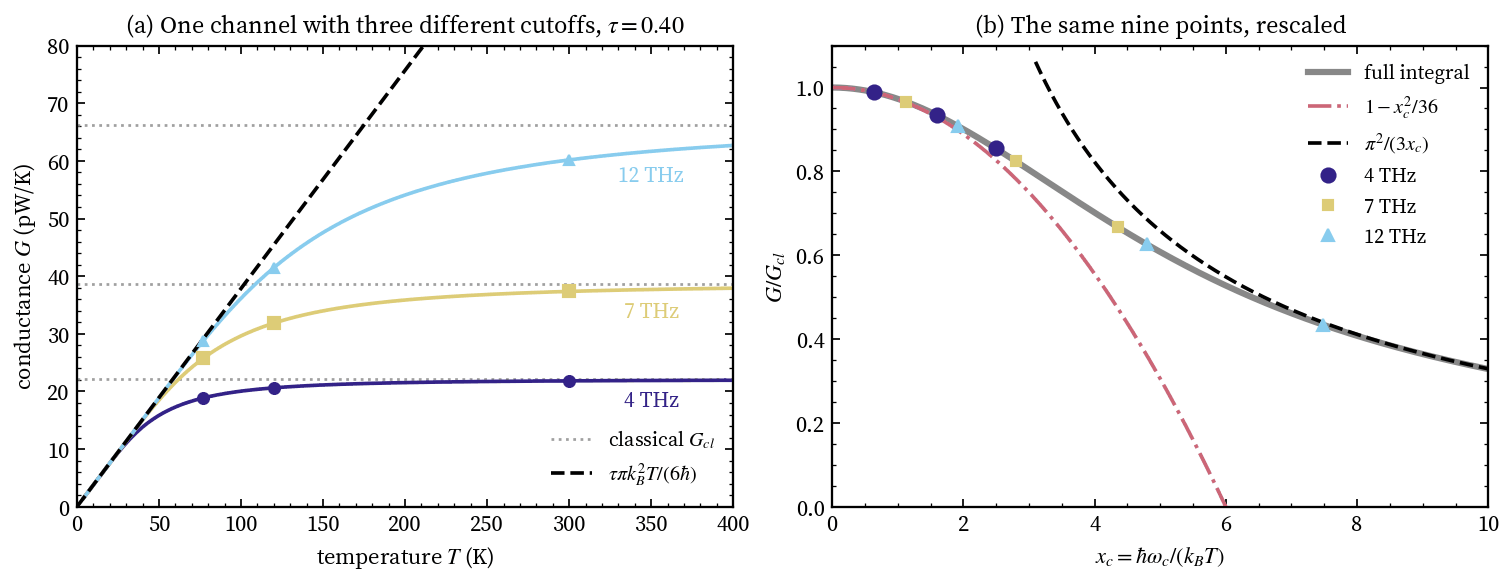

**1. Near the origin of panel (a), why do the three curves share one line?**

Each curve is a model phonon channel between two bodies. Phonons cross with constant probability $\tau$ up to a cutoff frequency, and none cross above it. When cold, the channel carries only phonons far below any of the cutoffs, so the cutoff cannot matter. On warming, the 4 THz curve leaves the line first because its thermal phonons reach their ceiling first.

**2. At what temperature does the 4 THz channel reach the same fraction of its classical plateau as the 12 THz channel at 300 K?**

At 100 K. The fraction $G/G_{cl}$ depends only on $x_c$, the cutoff quantum divided by $k_BT$, so a third of the cutoff needs a third of the temperature. The plateau $G_{cl}$ is also a third as high. To check, divide the height of the light-blue triangle at 300 K by three and compare it with the dark-blue curve at 100 K.

**3. What is the conductance of a new channel with a 10 THz cutoff and $\tau=0.20$ at 120 K?**

In panel (b), the 12 THz triangle for 120 K is the middle one, at $x_c\approx4.8$. The new channel therefore sits at $4.8\times10/12=4.0$. Its plateau scales with both cutoff and $\tau$: from the 4 THz value of 22 pW/K, it is $22\times(10/4)\times(0.20/0.40)\approx28$ pW/K. Multiplying by the height of the grey curve at $x_c=4$ gives about 19 pW/K.

**4. Another channel has unknown $\tau$. Its low-temperature line, extended upward, meets its plateau at 130 K. What is its cutoff?**

Line and plateau are both proportional to $\tau$, so their meeting temperature depends on the cutoff alone, and in direct proportion. In panel (a), read where the black dashed line meets the top dotted line, which belongs to 12 THz. Scaling from there to 130 K gives about 9 THz. This relies on the flat transmission: if $\tau$ varied with frequency, the line and the plateau would weight it differently.